Square-root law for gold redeposition at a nickel pad

Conventions and premises

I treat the solder joint as a slab of height H. The coordinate x runs from the nickel pad at x = 0 into the solder, and the far end x = H neither takes up nor supplies gold. Gold is counted in moles and concentrations are moles per volume. M is the gold deposited per pad area since t = 0.

The solder is a tin-rich matrix with fine AuSn₄ particles spread evenly through it. Dissolved gold has the concentration c(x, t) in the matrix. Matrix in equilibrium with AuSn₄ has c = cₛ. At the pad, gold enters a compound that also contains nickel, and I take the matrix there to be held at a lower, constant concentration cₚ. The solubility difference is Δc = cₛ − cₚ > 0.

If the particles fill the volume fraction f and carry gold at concentration Cβ, the mean gold concentration of the joint is

f Cβ + (1 − f) cₛ = cₛ + f (Cβ − cₛ).

I write C₀ = f (Cβ − cₛ). This is the mean concentration of dispersed gold, counted above the dissolved level cₛ. I also write ε = Δc/C₀.

Four more premises hold throughout:
(a) the diffusivity D of gold in the matrix is constant;
(b) particles exchange gold with the matrix so fast that c = cₛ wherever particles remain;
(c) the thickness of the deposit and the volume changes do not alter the geometry;
(d) at t = 0 the particles reach right up to the pad.

I count the flux j positive towards the pad, so Fick's law reads j = D ∂c/∂x.

Problem 1. Where do the particles dissolve?

Show that the particles vanish at a sharp front x = s(t), and find the gold balance at that front.

Solution.

I look first at a region that still contains particles. By premise (b) the matrix there has c = cₛ at every point. Its gradient is zero, so j = 0 inside the region. With no flux, the gold content of each interior slice stays at its initial value C₀ + cₛ, and no particle inside the region shrinks.

Particles can therefore be lost at the edge of the region that faces the pad. The joint splits into two zones:

0 < x < s: matrix without particles, with c between cₚ and cₛ;
s < x < H: matrix at cₛ with its full load of particles.

Now let the front advance by ds in the time dt. The slice it crosses held (C₀ + cₛ) ds of gold per area before the passage. Directly afterwards it is matrix at cₛ and holds cₛ ds. The difference C₀ ds must leave by diffusion. Nothing arrives from the particle zone, where j = 0, so the whole difference flows towards the pad:

C₀ ds/dt = D ∂c/∂x, taken at x = s on the pad side.   (1)

The dissolved level cₛ has dropped out of the balance. This is why C₀ was counted above cₛ.

Problem 2. How fast does gold reach the pad?

Find the flux across the depleted zone for ε ≪ 1.

Solution.

In the depleted zone the diffusion equation ∂c/∂t = D ∂²c/∂x² holds, with c = cₚ at x = 0 and c = cₛ at x = s.

I compare two times. Diffusion evens out a zone of width s in a time of order s²/D. The gradient at the front is of order Δc/s, so by (1) the front speed is of order DΔc/(C₀ s). The front needs a time of order

s / (ds/dt) ~ C₀ s²/(DΔc) = (s²/D)/ε

to change s appreciably. The ratio of the first time to the second is ε. For ε ≪ 1 the profile has time to settle while the front hardly moves, and I set ∂c/∂t = 0 to leading order in ε.

Then ∂²c/∂x² = 0, and the two boundary values fix a straight line:

c = cₚ + Δc x/s.

The flux is the same at each x in the zone:

j = D Δc/s.   (2)

The gold released at the front is thus delivered to the pad at the same rate, to leading order in ε. Problem 6 finds the next order.

Problem 3. How does the depleted zone grow?

Find s(t) from the front balance and the flux.

Solution.

I put (2) into (1):

C₀ ds/dt = D Δc/s.

Multiplying by s and dividing by C₀ gives

s ds/dt = D Δc/C₀.

The left side is half the time derivative of s². By premise (d), s = 0 at t = 0, so

s² = 2 D Δc t/C₀,
s = √(2 D Δc t/C₀) = √(2 ε D t).   (3)

The depleted zone widens as the square root of time. A larger gold load C₀ slows the front, because more gold has to be carried away for each unit of advance.

Problem 4. How much gold is deposited, and when does the supply end?

Derive M(t), the saturation value and the saturation time to leading order in ε.

Solution.

The pad collects the flux (2), so dM/dt = D Δc/s. With s from (3),

dM/dt = D Δc √(C₀/(2 D Δc t)) = √(D Δc C₀/(2t)).

The integral of t^(−1/2) from 0 to t is 2√t. Therefore

M = √(2 D Δc C₀ t).   (4)

The same result follows without the integral. To leading order all the gold freed by the front is on the pad, so M = C₀ s, and inserting (3) returns (4).

The two powers of C₀ now compete. The front depth falls as C₀^(−1/2), while each unit of depth yields gold in proportion to C₀. Their product rises as C₀^(1/2). A joint with four times the dispersed gold has, at equal time, half the depleted depth and twice the deposit.

The law runs until the front meets the far end. Setting s = H in (3) gives the saturation time

t* = C₀ H²/(2 D Δc),   (5)

and M = C₀ s gives the saturation value C₀ H. In scaled form,

M/(C₀ H) = √(t/t*) for t ≤ t*, and M/(C₀ H) = 1 for t > t*.   (6)

Half of the saturation value is reached at t*/4. The second half takes three times as long as the first.

Problem 5. What does the full diffusion equation give?

Keep ∂c/∂t and solve the moving-front problem for any ε > 0, as long as s < H.

Solution.

The data contain no length apart from √(Dt) while the front is inside the joint. I therefore try a front

s = 2λ√(Dt)

with a constant λ > 0, and a profile that depends on x/(2√(Dt)). The error function of this variable solves the diffusion equation, and so does a constant. The combination that meets both boundary values is

c = cₚ + Δc erf(x/(2√(Dt)))/erf λ.   (7)

At x = 0 it gives cₚ. At x = s the argument is λ, and it gives cₛ.

The front balance (1) fixes λ. The derivative of erf z is (2/√π) e^(−z²), so

D ∂c/∂x at x = s equals D Δc e^(−λ²)/(√(πDt) erf λ).

The other side of (1) is C₀ ds/dt = C₀ λ √(D/t). Equating the two and cancelling √(D/t) leaves

√π λ e^(λ²) erf λ = ε.   (8)

The left side is a product of increasing positive functions. It starts at zero for λ = 0 and grows without bound. Equation (8) therefore has one positive root for each ε > 0.

For small λ I use erf λ = (2/√π)(λ − λ³/3 + …) and e^(λ²) = 1 + λ² + …. The left side becomes

2λ² (1 + λ²)(1 − λ²/3) = 2λ² + (4/3)λ⁴ + ….

To leading order λ² = ε/2, so s = 2√(ε/2) √(Dt) = √(2εDt). This is (3) again. To the next order

λ² = (ε/2)(1 − ε/3 + …).   (9)

Problem 6. How large is the error of the square-root law?

Find the full deposit before the front reaches the far end, check that gold is conserved, and compare with (4).

Solution.

The flux into the pad is the slope of (7) at x = 0:

j(0, t) = D Δc/(√(πDt) erf λ).

Integrating over time gives

M = 2 Δc √(Dt/π)/erf λ.   (10)

I check this against the gold missing from the solder. The depleted zone first held (C₀ + cₛ)s and now holds the integral of c from 0 to s. With

∫₀^λ erf y dy = λ erf λ + (e^(−λ²) − 1)/√π,

the missing gold is

2√(Dt) [C₀ λ + Δc (1 − e^(−λ²))/(√π erf λ)].

By (8), C₀ λ = Δc e^(−λ²)/(√π erf λ). The exponentials cancel and the bracket becomes Δc/(√π erf λ). This is (10), so the gold lost by the solder equals the gold gained by the pad.

Now I divide (10) by (4) and call the ratio g:

g = √(2ε/π)/erf λ.

Eliminating ε with (8) gives

g² = e^(λ²) · (2λ/√π)/erf λ.   (11)

For λ > 0 the first factor exceeds 1. The second does too, because the integrand of erf lies below its value at the origin, which makes erf λ < 2λ/√π. Hence g > 1: the square-root law underestimates the deposit for each ε > 0.

The size follows from the series. For small λ,

g² = (1 + λ²)(1 + λ²/3) = 1 + (4/3)λ² + …,

so g = 1 + (2/3)λ² + …. With λ² = ε/2 to leading order,

M = √(2 D Δc C₀ t) (1 + ε/3 + …).   (12)

The time dependence is a square root for any ε. The condition Δc ≪ C₀ is needed for the prefactor, whose first relative correction is ε/3.

Problem 7. What happens when the front reaches the far end?

Find the arrival time and bound the deposit from then on.

Solution.

Ahead of the front the solder is uniform and carries no flux, so the closed end at x = H does not disturb solution (7) before the front arrives. Setting 2λ√(Dt) = H gives the arrival time

tₐ = H²/(4λ²D) = t* ε/(2λ²).   (13)

By (9) the factor ε/(2λ²) is 1 + ε/3 + …, so tₐ tends to t* as ε → 0.

The deposit at this moment follows from (10) with √(Dtₐ) = H/(2λ):

M(tₐ) = Δc H/(√π λ erf λ) = C₀ H e^(λ²),

where the last step uses (8).

All particles are now gone, but the matrix still holds gold above cₚ. Its concentration satisfies c ≥ cₚ, and by the maximum principle it stays so. Gold therefore continues to flow towards the pad or not at all, and M cannot fall. At late times the whole matrix relaxes to cₚ. The joint began with (C₀ + cₛ)H and ends with cₚH in solution, which leaves

M(∞) = (C₀ + Δc) H

on the pad. For t ≥ tₐ this gives the bounds

C₀ H e^(λ²) ≤ M ≤ C₀ H (1 + ε).   (14)

Both bounds tend to C₀H as ε → 0. The plateau in (6) is thus the leading-order result, and the true deposit of the model exceeds it by at most the fraction ε.

Problem 8. How does the law change with temperature?

The same joint is aged in separate runs at T and at a reference temperature T₀. Relate the saturation times and the deposits.

Solution.

The total mean gold concentration Cₜ belongs to the joint and is the same in both runs. I take each run to start with particles and matrix already in equilibrium at the ageing temperature. The dispersed part is then

C₀(T) = Cₜ − cₛ(T).

For the diffusivity I assume an Arrhenius law with activation energy Q. For cₛ and cₚ I assume the same exponential form with a common heat of solution q, so Δc follows it too. With

θ = (1/T − 1/T₀)/R,

where R is the gas constant, these assumptions read

D(T) = D(T₀) e^(−Qθ),
cₛ(T) = cₛ(T₀) e^(−qθ),
Δc(T) = Δc(T₀) e^(−qθ).

Inserting them into (5) at fixed H gives

t*(T)/t*(T₀) = [C₀(T)/C₀(T₀)] e^((Q+q)θ).   (15)

Diffusivity and solubility enter as a product, so their energies add. For equal times before saturation, (4) gives

M(T)/M(T₀) = √(C₀(T)/C₀(T₀)) e^(−(Q+q)θ/2).   (16)

Apart from the factor with C₀, the deposit at fixed time carries half of the summed energy, while the saturation time carries all of it.

Problem 9. The same joint aged at 100 °C

A model joint of height 200 µm has the total mean gold concentration Cₜ = 300 mol/m³. It is aged for 1000 h, once at the reference temperature of 150 °C and once at 100 °C. Find the state of the joint after each run and the time to saturation at 100 °C.

Solution.

For the reference temperature I assume these model parameters:

D = 10⁻¹² m²/s,
cₛ = 12 mol/m³,
cₚ = 6 mol/m³.

I also assume Q = 50 kJ/mol and q = 20 kJ/mol. The results below belong to this model joint.

Step 1: the reference run. Here Δc = 6 mol/m³ and C₀ = 288 mol/m³, so ε = 0.0208. Equation (5) gives t* = 267 h, and (13) with the root of (8) gives the arrival time tₐ = 269 h. Both are shorter than the run. The particles are gone, and the leading-order deposit is the plateau C₀H = 0.0576 mol/m². By (14) the model's full deposit exceeds it by at most 2.1 %.

Step 2: the parameters at 100 °C. The exponential laws of Problem 8 give

D = 1.49 × 10⁻¹³ m²/s,
cₛ = 5.60 mol/m³,
Δc = 2.80 mol/m³,
C₀ = Cₜ − cₛ = 294 mol/m³,
ε = 0.00952.

Step 3: the saturation time. Equation (5) gives

t* = C₀H²/(2DΔc) = 3920 h.

This is 14.7 times the reference value, in agreement with (15). The run ends before saturation, so the square-root law applies to its whole length.

Step 4: the deposit. From (3) and (4),

s = 101 µm,
M = √(2DΔcC₀t) = 0.0297 mol/m².

The plateau at this temperature is C₀H = 0.0589 mol/m². The pad has received 50.5 % of it, and particles remain in the part of the joint beyond s.

Step 5: the correction. Solving (8) for this ε gives λ = 0.0689. The full deposit (10) is 0.0298 mol/m², which lies 0.32 % above the square-root law. The estimate ε/3 from (12) is 0.32 %.

Result: after 1000 h at 100 °C the model joint has deposited M = 0.0297 mol/m² of gold on its nickel pad. By the square-root law it needs a further 2920 h at this temperature to reach saturation, whereas the run at 150 °C has already passed that point.

At 150 °C the deposit has levelled off well before the runs end at 1000 h, while at 100 °C it is then only about halfway to its plateau and still rising. The curves show the leading-order M from (6) against the ageing time, with H = 200 µm and Cₜ = 300 mol/m³ held fixed.

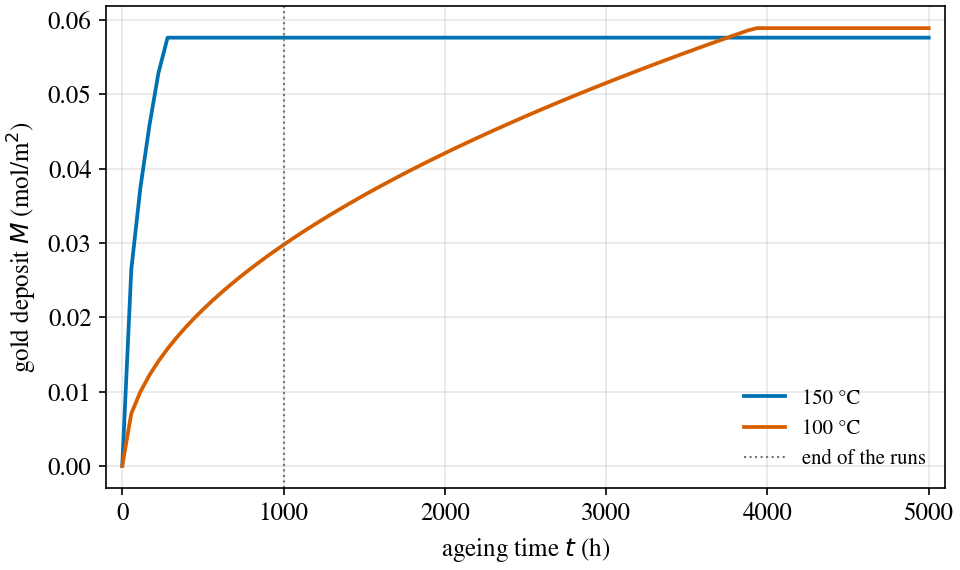

